# Why a missing charge matters for graphene's mobility

At room temperature, sound waves limit how well electrons can travel in clean graphene. A wave acts on them in two ways. It raises and lowers their energy (the deformation potential), and it shifts the two cones of the band structure, the valleys $K$ and $K'$, in opposite directions in momentum space (the strain gauge field). Mobile carriers weaken a disturbance by piling up charge against it, so a transport calculation must know how much charge each coupling gathers.

The figure follows the charge gathered by the gauge field alone. A standing pattern of longitudinal strain is switched on in a doped sheet, overshoots, and settles. The motion is that of a model oscillator with strong damping, and the electrons respond as in the ideal, gapless cone model at zero temperature. The charge is taken a quarter wavelength from the crest, where the strain changes most steeply in space.

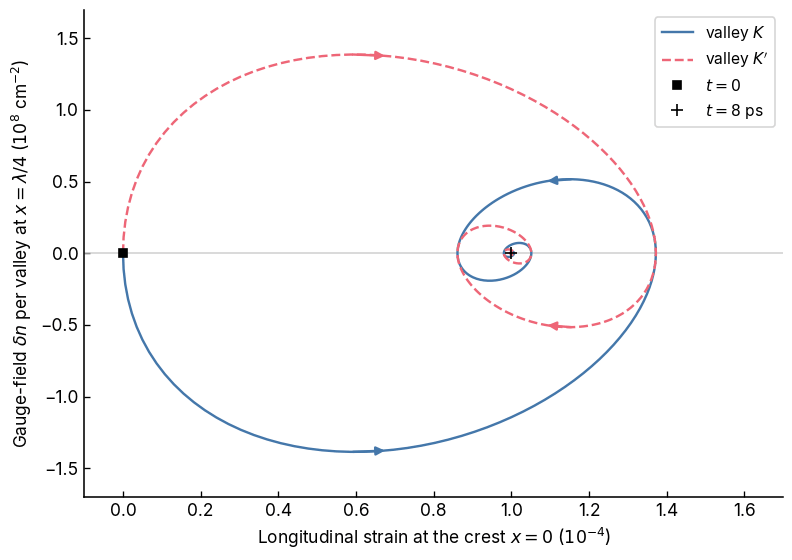

## Charge that follows motion

Go to the far right of the large loop. The strain there exceeds its final value by more than a third, yet both curves lie on the zero line. This is a turning point: the strain is large, but for an instant it is not changing. The same happens at every later turning point, and at the cross where the motion ends.

Now follow the vertical line at strain $1.0\times10^{-4}$. The blue curve meets it at several different heights, so the strain alone cannot fix the charge. The direction of travel fixes its sign: wherever blue runs to the right, it lies below the line, and wherever it runs to the left, above. The height measures how fast the strain changes.

A changing momentum shift acts as a force, with opposite signs in the two valleys. Electrons gather in response to that force. A constant shift merely relocates the filled disc of states, and a relocated disc holds as many electrons as before.

## Two symmetries in one picture

The arrows also show why the static charge has to vanish. Running time backwards exchanges the valleys and reverses the motion of the strain. Take the lower part of the large blue loop, where the strain grows and $K$ has lost electrons. Reversed, it must describe $K'$ losing electrons while the strain shrinks. The dashed curve does this where its arrow points left below the line.

For a strain at rest there is no arrow to reverse, so time reversal demands equal charges in the two valleys. The spatial symmetry of the gapless cones demands opposite charges, which is the mirror symmetry of the two curves about the zero line. Only zero satisfies both. Motion lifts the first demand and leaves the second, so the curves may separate, but only as mirror images.

That mirror symmetry has a practical consequence. The long-range Coulomb force responds to total charge and does not distinguish valleys. With equal filling, the two charges cancel at every moment, and no screening potential arises from the gauge field even while the sheet moves.

## How much could one valley do?

Suppose $K'$ did not respond at all, leaving the blue charge uncompensated. The pattern has wave number $q=0.307\ \mathrm{nm^{-1}}$, and the surroundings have dielectric constant $\kappa=4$. A charge wave of amplitude $\delta n$ then creates a potential energy

$$
\frac{e^2}{2\epsilon_0\kappa q}\,\delta n
\approx 7.4\ \mathrm{\mu eV}\times\frac{|\delta n|}{10^8\ \mathrm{cm^{-2}}}
$$

in magnitude, before the carriers weaken it further. Insert the depth of the lowest point on the blue curve: the result is about $10\ \mathrm{\mu eV}$. At that same moment the strain at the crest is about $0.6\times10^{-4}$, so the gauge coupling, about $7\ \mathrm{eV}$ per unit strain, reaches about $400\ \mathrm{\mu eV}$ there. The two peak a quarter wavelength apart, so the potential does not subtract from the coupling crest by crest. It is a separate, weak disturbance, with an amplitude only two or three per cent of the coupling's, and it dies away as the strain comes to rest. Sound is slow compared with the electrons, which keeps the motional charge small.

## What a wrong screening factor costs

The deformation potential does gather a static charge, with the same sign in both valleys, and is strongly screened. Applying the same reduction to the gauge field looks like a small bookkeeping choice, but it changes the answer substantially. For a carrier density of $3\times10^{12}\ \mathrm{cm^{-2}}$ at 300 K, an estimate with acoustic phonons alone gives a mobility of $5.3\times10^4\ \mathrm{cm^2/Vs}$ when the gauge field is left unscreened. Screening it as well gives $1.7\times10^5$.

The error can also hide inside a fitted parameter. Wrong screening lowers the gauge scattering rate from $7.9$ to $1.5\times10^{11}\ \mathrm{s^{-1}}$. Since the rate grows as the square of the coupling, someone adjusting that coupling to recover the original mobility would need to enlarge it by

$$
\sqrt{7.9/1.5}\approx2.3 .
$$

The mobility would then come out right, with a coupling more than twice too strong. One mobility value cannot tell a strong, screened gauge field from a weaker, unscreened one. The choice has to come from the charge response, and for a strain at rest that response is the cross on the zero line.